LORENTZIAN SUM RULE FOR EQUILIBRIUM MULTI-STATE DEFECTS

Statement. A defect has N states and constant jump rates. Its drain current is a function of its state. If the rates obey detailed balance, the stationary current noise is a sum of at most N − 1 zero-centred Lorentzians with non-negative weights. The weights add up to the variance of the current, and the spectrum never rises with frequency. A spectrum that rises anywhere therefore proves, under the same Markov premises, a driven cycle of probability.

Conventions. k_ij is the rate of the jump i → j. The matrix Q has the entries Q_ij = k_ij for i ≠ j and Q_ii = −Σ_j k_ij. Every state can be reached from every other, so the stationary probabilities π_i are positive and unique; as a row they satisfy πQ = 0. In state i the drain current is I_i, and δI_i = I_i − Σ_j π_j I_j. The process is stationary, its covariance is C(t) = ⟨δI(0) δI(t)⟩, and its variance is V = C(0). With ω = 2πf the one-sided spectral density is

S(f) = 4 ∫₀^∞ C(t) cos(ωt) dt.

Detailed balance means π_i k_ij = π_j k_ji for every pair.

1. On "Lorentzian": the prefactor and the area

Problem. Express C(t) through Q. Then find the spectrum of one decaying term a·exp(−λ|t|), λ > 0, and its area over all positive f.

Solution. The defect starts in state i with probability π_i and is in state j after a time t ≥ 0 with probability (e^{Qt})_ij. Hence

C(t) = Σ_ij π_i δI_i (e^{Qt})_ij δI_j.

For the single term, the cosine integral is ∫₀^∞ e^{−λt} cos(ωt) dt = λ/(λ² + ω²), so

S(f) = 4aλ/(λ² + ω²).

This is a Lorentzian centred at zero frequency, with plateau 4a/λ and corner frequency λ/2π. With df = dω/2π its area is (2a/π)·arctan(ω/λ) taken from 0 to ∞, which equals a. The weight a is thus the share of the variance that the term carries.

2. On "detailed balance": why the decay rates are real

Problem. Q is in general not symmetric, and its eigenvalues may be complex. Show that detailed balance makes them real, and that all but one are negative.

Solution. Rescale Q to

H_ij = √π_i Q_ij / √π_j.

H has the same eigenvalues as Q. Detailed balance gives π_i/π_j = k_ji/k_ij wherever the rates differ from zero, so H_ij = √(k_ij k_ji) for i ≠ j. If one rate of a pair vanishes, so does the other, and the formula still holds. H is real and symmetric, hence its eigenvalues are real and its eigenvectors u_k can be chosen orthonormal.

For the sign, take any column g of state values and set v_i = √π_i g_i. Then

vᵀHv = Σ_i π_i g_i (Qg)_i = −½ Σ_ij π_i k_ij (g_i − g_j)².

To verify the last step, expand the square. Stationarity says that the flow into each state equals the flow out of it, so the terms with g_i² and with g_j² have equal sums. Together with the cross term they give −2 Σ_i π_i g_i (Qg)_i. This identity has used stationarity and not detailed balance, and it returns in comment 6.

The right-hand side is never positive. It vanishes when g takes the same value at both ends of every link, which in a connected set of states means that g is constant. The eigenvalue 0 is therefore simple, and the others are −λ_k with λ_k > 0, k = 1 … N − 1.

3. On "at most N − 1" and "non-negative": the weights

Problem. Find the weights of the Lorentzians, their sum, and the slope of the spectrum.

Solution. Put v_i = √π_i δI_i. Comment 1 then reads C(t) = vᵀe^{Ht}v for t ≥ 0, and the eigenvectors of H give

C(t) = Σ_k a_k exp(−λ_k t),  a_k = (u_k·v)² ≥ 0.

The eigenvector for the eigenvalue 0 has the components √π_i. Its overlap with v is Σ_i π_i δI_i = 0, so this term drops out and N − 1 terms remain. A term may vanish because its overlap is zero, and terms with equal λ_k merge; hence "at most". The spectrum is

S(f) = Σ_k 4a_k λ_k/(λ_k² + ω²).

Setting t = 0 gives the sum rule

Σ_k a_k = V = ∫₀^∞ S(f) df.

The initial slope of C gives a second rule. With G = −C′(0⁺), and by the identity of comment 2,

Σ_k a_k λ_k = G = ½ Σ_ij π_i k_ij (I_i − I_j)².

The derivative of the spectrum is

dS/dω = −Σ_k 8a_k λ_k ω/(λ_k² + ω²)².

No term is positive, so S never rises. If V > 0, at least one weight is positive and S falls strictly for ω > 0. The squares in a_k carry the argument: with weights of mixed sign, a sum of zero-centred Lorentzians could rise.

4. On "function of its state": what current pulses would do

Problem. A two-state defect captures a charge q at the rate c and emits it at the rate e. Consider the current q·dn/dt, where n = 0 or 1 is the number of trapped charges. Is its spectrum a sum of Lorentzians with non-negative weights?

Solution. Two states satisfy detailed balance, because stationarity equates the flows in the two directions. The trapped charge qn is a function of the state. With λ = c + e its variance is q²ce/λ², and by comment 3 its spectrum is 4q²(ce/λ)/(λ² + ω²). Differentiating a stationary signal in time multiplies its spectrum by ω², so

S_pulse = 4q² (ce/λ) ω²/(λ² + ω²).

This rises from zero to 4q²ce/λ, although the defect is in equilibrium. The limit can be checked by counting. There are ν = 2ce/λ pulses per unit time, and the limit equals 2q²ν, the shot noise of independent pulses.

The current q·dn/dt consists of pulses at the jumps and is not a function of the state. The statement therefore needs the premise that the measured current is set by the state occupied. A drain current that steps between fixed levels meets it.

5. On "therefore proves": from a rising spectrum to a cycle

Problem. By comment 3 a rising spectrum excludes detailed balance. Show that a closed loop of states then exists along which probability flows steadily in one direction, and that the rates alone reveal it.

Solution. Define the net flow J_ij = π_i k_ij − π_j k_ji. If detailed balance fails, some J_ij is positive. Stationarity at state j requires Σ_l J_jl = 0. Since J_ji = −J_ij is negative, there is a state l with J_jl > 0. Repeat the step from l, and so on. The number of states is finite, so the path meets itself and closes a loop. The loop has at least three states, because J_ij and J_ji cannot both be positive.

On every link of the loop π_i k_ij > π_j k_ji. Multiply these inequalities around the loop. Each π occurs once on either side and cancels, which leaves

product of the forward rates > product of the backward rates.

Under detailed balance the two products are equal on every loop. The inequality is what "driven cycle" means here.

A corollary concerns schemes without loops. In a linear chain 1–2–3 no closed path of three different states exists, so detailed balance holds for every choice of the rates, and the spectrum cannot rise.

6. On the missing converse: three states in closed form

Problem. For N = 3 and arbitrary rates, find S(f) and the condition for a maximum at finite frequency. Does every driven cycle produce one?

Solution. Let m_i be the determinant that remains when row i and column i of Q are struck out:

m₁ = k₂₁k₃₁ + k₂₁k₃₂ + k₂₃k₃₁
m₂ = k₁₂k₃₁ + k₁₂k₃₂ + k₁₃k₃₂
m₃ = k₁₂k₂₃ + k₁₃k₂₁ + k₁₃k₂₃

Let σ be the sum of all six rates and P = m₁ + m₂ + m₃. The characteristic polynomial is det(s − Q) = s(s² + σs + P). For a connected set of states the eigenvalue 0 is simple, so P is not zero; as a sum of products of rates it is positive. The rows of the adjugate of Q are annihilated by Q from the right, so they are proportional to π. Its columns are annihilated from the left, so they are constant. Its diagonal (m₁, m₂, m₃) is therefore proportional to π, and π_i = m_i/P.

Columns with zero mean, Σ_i π_i g_i = 0, are mapped by Q into such columns, and Q is invertible on them. The Cayley–Hamilton theorem then gives Q² + σQ + P = 0 on this set, hence

C″ + σC′ + PC = 0,  C(0) = V,  C′(0⁺) = −G,

with G from comment 3, whose formula needs stationarity alone. The Laplace transform is

Ĉ(s) = (Vs + B)/(s² + σs + P),  B = σV − G.

Both roots of the denominator have negative real parts, since σ and P are positive. So S = 4 Re Ĉ(iω), and with x = ω² and W = σ² − 2P

S = 4(BP + Gx)/(P² + Wx + x²).

The sign of dS/dx is that of

P(GP − BW) − 2BPx − Gx².

Here G > 0 if the current varies at all, and B ≥ 0 because S(0) = 4B/P cannot be negative. The expression falls with x, so it has a positive root exactly when GP > BW. The maximum then lies at

x_p = [−BP + √(B²P² + GP(GP − BW))]/G.

Now test a fully one-way cycle with k₁₂ = k₂₃ = k₃₁ = k, no backward rates, and a current that differs by ΔI in state 2. Then σ = 3k, P = 3k², V = 2ΔI²/9, G = kΔI²/3, B = kΔI²/3 and W = 3k². Both GP and BW equal k³ΔI². With y = ω²/k²

S = (4ΔI²/k)(1 + y/3)/(9 + 3y + y²),

dS/dy = −(4ΔI²/k)·y(6 + y)/[3(9 + 3y + y²)²].

The spectrum falls for all y > 0, although the cycle is driven. A maximum proves driving; its absence does not prove equilibrium. The area rule is no test either. Inverting the cosine transform at t = 0 gives ∫₀^∞ S df = V for driven and undriven defects alike.

7. Application: a three-state anomalous telegraph defect in a SiON pMOSFET

Model. State 1 is neutral, state 2 is positively charged, and state 3 is a second, metastable neutral state. The magnitude of the drain current is I₀ in states 1 and 3 and I₀ − ΔI in state 2, with an assumed step ΔI = 2 nA. All rates below are assumed too, so the results belong to the model.

Problem (a). The links are 1–2 and 2–3, with k₁₂ = 5 s⁻¹, k₂₁ = 20 s⁻¹, k₂₃ = 400 s⁻¹ and k₃₂ = 600 s⁻¹. Describe the signal and decompose its spectrum.

Solution. From state 2 the defect jumps to 3 with probability k₂₃/(k₂₁ + k₂₃) and otherwise to 1. The mean number of excursions to 3 before a jump to 1 is k₂₃/k₂₁ = 20. Each stay in 1 then lasts 0.200 s on average. The signal consists of bursts of switching separated by silent pauses: an anomalous telegraph signal.

The scheme has no loop, so detailed balance holds by comment 5. The balance on each link gives

π₂ = 1/(1 + k₂₁/k₁₂ + k₂₃/k₃₂) = 0.176.

For two current levels V = ΔI²π₂(1 − π₂) and G = ΔI²π₂(k₂₁ + k₂₃). The decay rates are the roots of λ² − σλ + P = 0:

λ_fast = 1010 s⁻¹, corner frequency 160 Hz
λ_slow = 16.9 s⁻¹, corner frequency 2.68 Hz

The two sum rules a_fast + a_slow = V and λ_fast a_fast + λ_slow a_slow = G fix the weights:

a_fast = (G − λ_slow V)/(λ_fast − λ_slow)
a_slow = (λ_fast V − G)/(λ_fast − λ_slow)

The variance is V = 0.581 nA². The fast Lorentzian carries the fraction 0.497 of it and the slow one the fraction 0.503. Both weights are positive, as comment 3 demands. The plateaus 4a/λ differ by the factor 60.4 in favour of the slow term. The spectrum has two shoulders and no maximum at finite frequency.

Problem (b). Now close the loop. The defect takes a hole from the channel in 1 → 2, gives it to the gate in 2 → 3, and relaxes thermally in 3 → 1. In this second model k₁₂ = 100 s⁻¹, k₂₃ = 1000 s⁻¹ and k₃₁ = 100 s⁻¹, and every backward rate is 0.01 times its forward partner. The temperature is 300 K. What drives the cycle, and does the spectrum show it?

Solution. Let F_i be the free energy of the defect in state i, and let μ_c and μ_g be the electrochemical potentials of holes in the channel and the gate. Each link couples to one reservoir in thermal equilibrium, so its pair of rates obeys

k₁₂/k₂₁ = exp[(F₁ + μ_c − F₂)/k_BT]
k₂₃/k₃₂ = exp[(F₂ − F₃ − μ_g)/k_BT]
k₃₁/k₁₃ = exp[(F₃ − F₁)/k_BT]

In the product the free energies cancel:

k₁₂k₂₃k₃₁/(k₂₁k₃₂k₁₃) = exp[(μ_c − μ_g)/k_BT].

With μ_c = μ_g the ratio is 1 and the loop is not driven. Here it is 1.00 × 10⁶, which corresponds to μ_c − μ_g = 0.357 eV.

The formulas of comment 6 give π₂ = 0.0519 and GP/(BW) = 1.37. This exceeds 1, so there is a maximum. It lies at

f_p = √x_p/2π = 46.0 Hz,

where the spectrum is 1.18 times its value at zero frequency.

S(f)/S(0) is plotted against frequency for the closed loop with three ratios of backward to forward rates, while the forward rates stay fixed at k₁₂ = 100 s⁻¹, k₂₃ = 1000 s⁻¹ and k₃₁ = 100 s⁻¹. With the ratio 0.01 the spectrum rises to its maximum at f_p, whereas with the ratio 1, where the loop is not driven, it only falls. With the ratio 0.1 the loop is still driven, yet the maximum is gone, as comment 6 allows.

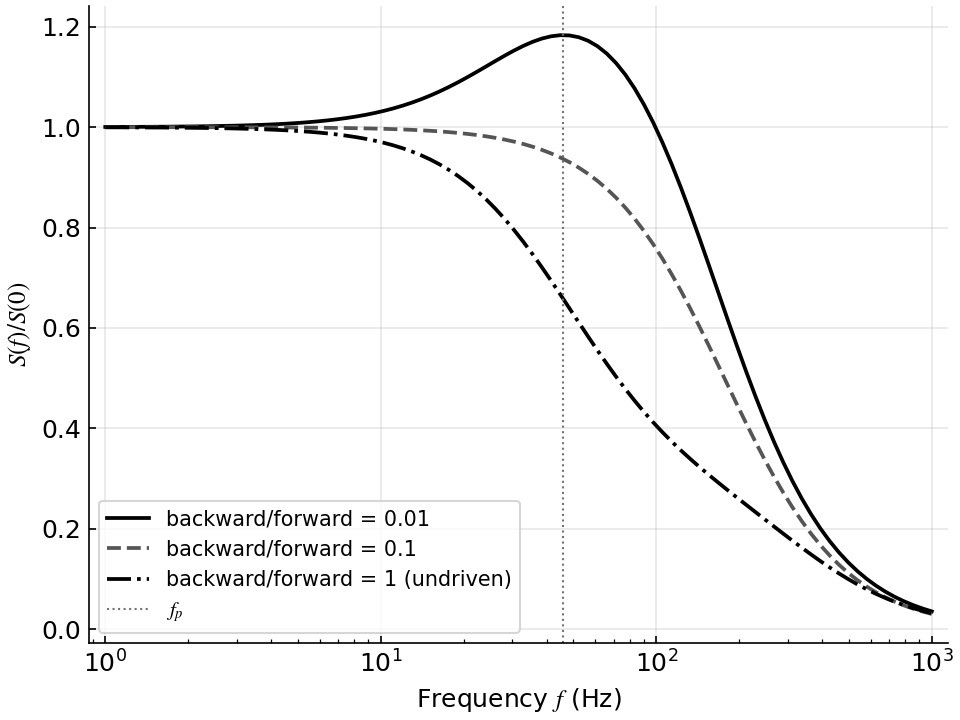

Conclusion. Suppose a stationary drain-current spectrum of this defect has a maximum at finite frequency, and the current is a function of the defect state with no other noise source. The linear scheme 1–2–3 is then excluded for every choice of its rates. So is the closed scheme with μ_c = μ_g. Within a time-homogeneous Markov model with finitely many states, a loop must remain whose forward and backward rate products differ.